# Why does the interface spin-orbit coefficient depend on the valley?

**Question.** I have a Si MOS quantum dot with one electron in the lower of two valley states,

$$|v_\pm\rangle=\frac{1}{\sqrt2}\left(|{+k_0}\rangle\pm e^{i\varphi_v}|{-k_0}\rangle\right).$$

The interface gives a spin-orbit term with an intravalley part $\beta_0$ and an intervalley part of magnitude $|\beta_1|$ and phase $\varphi_1$. How do these combine into one coefficient for each valley state? Does $|\beta_1|>|\beta_0|$ suffice to give the two valleys opposite signs? And can the coefficients be found from the energy levels, without using the valley states?

---

## Answer

The coefficients are

$$\boxed{\beta_\pm=\beta_0\pm|\beta_1|\cos(\varphi_v-\varphi_1)}$$

The lower valley has $\beta_-$. The signs are opposite when $|\beta_1||\cos(\varphi_v-\varphi_1)|>|\beta_0|$, so $|\beta_1|>|\beta_0|$ is necessary but does not suffice. The first derivation below projects onto the valley states. The second takes the coefficients from the energy levels of the dot in a magnetic field.

### Model and conventions

Let $x\parallel[100]$, $y\parallel[010]$ and $z\parallel[001]$, with the interface at $z=0$ and silicon at $z>0$. The states $|{\pm k_0}\rangle$ are orthonormal, share one envelope, and are written in the order $(|{+k_0}\rangle,|{-k_0}\rangle)$. The valley coupling and the interface spin-orbit term are

$$V=\begin{pmatrix}0&\Delta^*\\ \Delta&0\end{pmatrix},\qquad
H_{\rm so}=\mathcal B\,D,\qquad
\mathcal B=\begin{pmatrix}\beta_0&\beta_1^*\\ \beta_1&\beta_0\end{pmatrix},\qquad
D=k_x\sigma_x-k_y\sigma_y .$$

Here $\mathbf k$ is the in-plane kinetic wavevector at the interface, and

$$\Delta=\langle{-k_0}|V|{+k_0}\rangle=|\Delta|e^{i\varphi_v},\qquad
\beta_1=\langle{-k_0}|\mathcal B|{+k_0}\rangle=|\beta_1|e^{i\varphi_1}.$$

Both phases therefore belong to matrix elements taken in the same direction, from $+k_0$ to $-k_0$. Defining $\varphi_1$ by the reverse element would change its sign in the result.

The two diagonal elements of $\mathcal B$ are equal by time reversal. At zero magnetic field, $\mathbf k$ and $\boldsymbol\sigma$ both change sign, so $D$ is unchanged, while the two valleys are exchanged. Invariance of $H_{\rm so}$ then requires $\tau_x\mathcal B^*\tau_x=\mathcal B$, where $\tau_x$ exchanges the valleys. Together with Hermiticity, this makes the diagonal elements real and equal.

Acting with $V$ on the valley states gives

$$V|v_\pm\rangle=\pm|\Delta|\,|v_\pm\rangle .$$

Hence $|v_-\rangle$ is the lower valley state and the valley splitting is $2|\Delta|$. Below, $\theta=\varphi_v-\varphi_1$.

### Derivation 1: projection onto the valley states

Apply $\mathcal B$ to a valley state:

$$\mathcal B|v_\pm\rangle=\frac{1}{\sqrt2}
\begin{pmatrix}\beta_0\pm|\beta_1|e^{i\theta}\\ |\beta_1|e^{i\varphi_1}\pm\beta_0e^{i\varphi_v}\end{pmatrix}.$$

Multiplying from the left by $\langle v_\pm|=(1,\ \pm e^{-i\varphi_v})/\sqrt2$ gives

$$\langle v_\pm|\mathcal B|v_\pm\rangle
=\frac12\left[2\beta_0\pm|\beta_1|\left(e^{i\theta}+e^{-i\theta}\right)\right]
=\beta_0\pm|\beta_1|\cos\theta .$$

The element between the two valley states is

$$\langle v_+|\mathcal B|v_-\rangle
=\frac12\left[-|\beta_1|e^{i\theta}+|\beta_1|e^{-i\theta}\right]
=-i|\beta_1|\sin\theta .$$

The intervalley term thus splits into two parts. Its cosine part acts within each valley state, and its sine part connects them.

Let $h_\parallel$ be the in-plane orbital Hamiltonian of the dot, identical in both valleys. For levels of $|v_+\rangle$ and $|v_-\rangle$ that are not degenerate with each other, the connecting part first changes the energies at second order in $H_{\rm so}$. To first order, the Hamiltonian within one valley is therefore

$$H_\pm=h_\parallel\pm|\Delta|+\beta_\pm D,\qquad
\beta_\pm=\beta_0\pm|\beta_1|\cos\theta .$$

This is the stated result, with $D$ still an operator on the dot's orbital and spin states.

### Derivation 2: energy levels in an in-plane field

This route finds the coefficient from a spin splitting and needs no valley eigenvectors.

**Step 1: the wavevector at the interface.** Apply a field $B>0$ along $\mathbf n=[110]$, so $B_x=B_y=B/\sqrt2$. For an electron of charge $-e$ the kinetic momentum is $\mathbf p+e\mathbf A$. Choose

$$\mathbf A=\left(B_y(z-\langle z\rangle),\,-B_x(z-\langle z\rangle),\,0\right),$$

where $\langle z\rangle$ is the mean distance of the electron from the interface. With the motion along $z$ frozen in its ground state, averaging the kinetic energy over $z$ removes the terms linear in $\mathbf p$. The in-plane Hamiltonian is then real, and its nondegenerate ground state can be chosen real, so $\langle\mathbf p\rangle=0$. At $z=0$ the mean kinetic wavevector is

$$\langle k_x\rangle=-\frac{eB_y\langle z\rangle}{\hbar},\qquad
\langle k_y\rangle=+\frac{eB_x\langle z\rangle}{\hbar}.$$

Projecting $D$ onto this orbital state gives

$$D\to-\kappa\,\sigma_n,\qquad
\kappa=\frac{eB\langle z\rangle}{\hbar},\qquad
\sigma_n=\frac{\sigma_x+\sigma_y}{\sqrt2}.$$

The Zeeman term $\tfrac12g_0\mu_BB\,\sigma_n$ contains the same spin operator, so spin along $\mathbf n$ is conserved.

**Step 2: the secular equation.** For a spin eigenvalue $\sigma=\pm1$ of $\sigma_n$, $D$ has the value $s=-\kappa\sigma$. Apart from the orbital and Zeeman energies, the remaining valley matrix is

$$M(s)=\begin{pmatrix}\beta_0s&\Delta^*+\beta_1^*s\\ \Delta+\beta_1s&\beta_0s\end{pmatrix}.$$

Its secular equation is $(\beta_0s-\varepsilon)^2=|\Delta+\beta_1s|^2$, with roots

$$\varepsilon_\pm(s)=\beta_0s\pm|\Delta+\beta_1s| .$$

**Step 3: the coefficient from the levels.** A single-valley term $\beta_\pm D$ would contribute $\beta_\pm s$. Its coefficient is therefore read from the part of the energy that is odd in $s$:

$$b_\pm(\kappa)=\frac{\varepsilon_\pm(\kappa)-\varepsilon_\pm(-\kappa)}{2\kappa}
=\beta_0\pm\frac{|\Delta+\beta_1\kappa|-|\Delta-\beta_1\kappa|}{2\kappa}.$$

Multiply the numerator and denominator of the fraction by the sum of the two moduli. Since

$$|\Delta+\beta_1\kappa|^2-|\Delta-\beta_1\kappa|^2
=4\kappa\,{\rm Re}(\Delta^*\beta_1)=4\kappa|\Delta||\beta_1|\cos\theta,$$

the coefficient becomes

$$b_\pm(\kappa)=\beta_0\pm
\frac{2|\Delta||\beta_1|\cos\theta}{|\Delta+\beta_1\kappa|+|\Delta-\beta_1\kappa|}.$$

As $\kappa\to0$ with $\Delta\ne0$, the denominator tends to $2|\Delta|$, and

$$b_\pm(\kappa)\to\beta_0\pm|\beta_1|\cos\theta=\beta_\pm .$$

By the triangle inequality, the denominator is at least $2|\Delta|$. A finite field therefore cannot increase the magnitude of the valley-dependent part.

### When do the signs differ?

The product of the two coefficients is

$$\beta_+\beta_-=\beta_0^2-|\beta_1|^2\cos^2\theta .$$

It is negative when $|\beta_1||\cos\theta|>|\beta_0|$. At equality, one coefficient vanishes. At $\cos\theta=0$, both equal $\beta_0$, however large $|\beta_1|$ is. If $\beta_0=0$ and $\beta_1\cos\theta\ne0$, the coefficients are equal in magnitude and opposite in sign.

The phase that matters is the difference $\theta$. Replacing $|{-k_0}\rangle$ by $e^{i\alpha}|{-k_0}\rangle$ lowers both $\varphi_v$ and $\varphi_1$ by $\alpha$, leaving $\beta_\pm$ unchanged.

### What this means for the dot's g-factor

The splitting between $\sigma=+1$ and $\sigma=-1$ is $g_0\mu_BB-2\kappa b_\pm$. With $\mu_B=e\hbar/(2m_0)$, where $m_0$ is the free-electron mass, the low-field g-factor along $[110]$ is

$$g_\pm=g_0+\delta g_\pm,\qquad
\delta g_\pm=-\frac{4m_0\langle z\rangle}{\hbar^2}\,\beta_\pm .$$

Opposite signs of $\beta_\pm$ thus give g-factor shifts of opposite sign.

For a model dot, assume $\beta_0=$ 0.002 meV nm, $|\beta_1|=$ 0.010 meV nm, $\varphi_v=$ 0.5 rad and $\varphi_1=$ 0.9 rad. Assume also $\langle z\rangle=$ 2 nm, a valley splitting of 0.3 meV and $g_0=$ 2. The results are:

| Valley state | $\beta$ (meV nm) | $\delta g$ along $[110]$ |
|---|---:|---:|
| upper, $v_+$ | 0.0112 | −0.00118 |
| lower, $v_-$ | −0.00721 | 7.57 × 10⁻⁴ |

In this model, the lower-valley electron has a negative spin-orbit coefficient and a positive g-factor shift. At 1 T, its spin resonance frequency is higher than that of the upper valley by 27.1 MHz. At this field, the fractional reduction of the valley-dependent part of $b_\pm$ is 3.1 × 10⁻⁹.

With the same $\beta_0$ and $|\beta_1|$, the signs are opposite when $\theta$ lies within 78.5° of either 0 or $\pi$, modulo $2\pi$.

Spin-orbit coefficients $\beta_\pm$ of the two valley states are plotted against $\theta$, with $\beta_0=$ 0.002 meV nm and $|\beta_1|=$ 0.010 meV nm held fixed. Between the marked angles, 78.5° and 101.5°, both coefficients are positive although $|\beta_1|>|\beta_0|$; outside this window their signs are opposite.

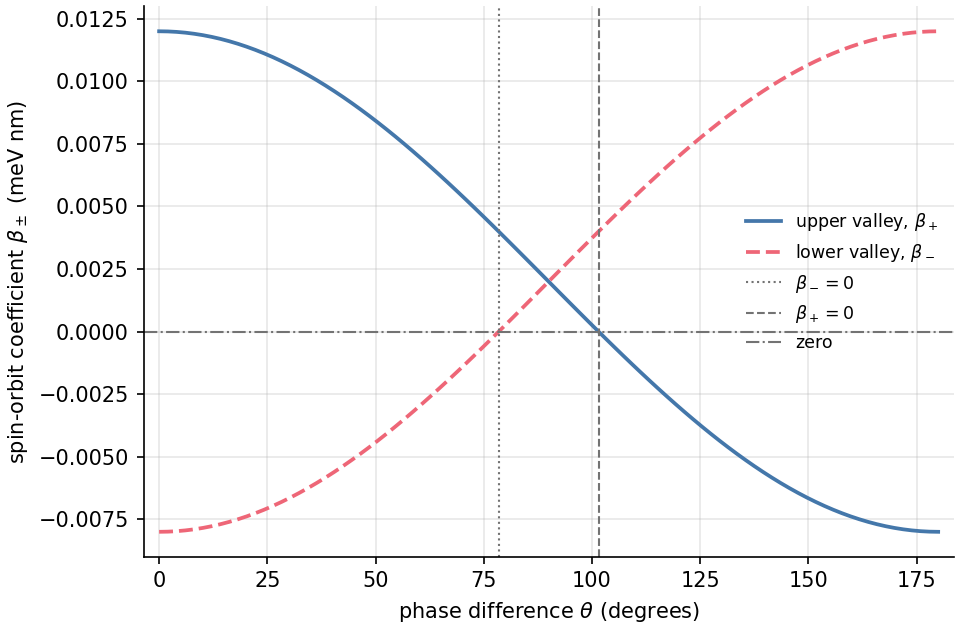

### What each route assumes

**Both routes** assume two orthonormal valley states with a common envelope, a nonzero valley splitting, and a spin-orbit term of the form $\mathcal B D$. Time reversal at zero field fixes the equal diagonal elements of $\mathcal B$.

**Derivation 1** assumes:

- an in-plane orbital Hamiltonian that is the same in both valleys;
- levels of one valley that are not degenerate with levels of the other;
- first order in $H_{\rm so}$ for the coupling between valley states.

It needs no magnetic field and no particular orbital state of the dot. The projection also leaves the form of $D$ free, provided that $D$ does not act on the valley index and is even under time reversal.

**Derivation 2** assumes:

- motion along $z$ frozen in its ground state, and a nondegenerate in-plane ground state;
- projection of $D$ onto that orbital state;
- a field along $[110]$ and a Zeeman term that is the same in both valleys.

Within this reduced model, the roots hold for any ratio $|\beta_1|\kappa/|\Delta|$. The limit $\kappa\to0$ then gives the same $\beta_\pm$ as the projection.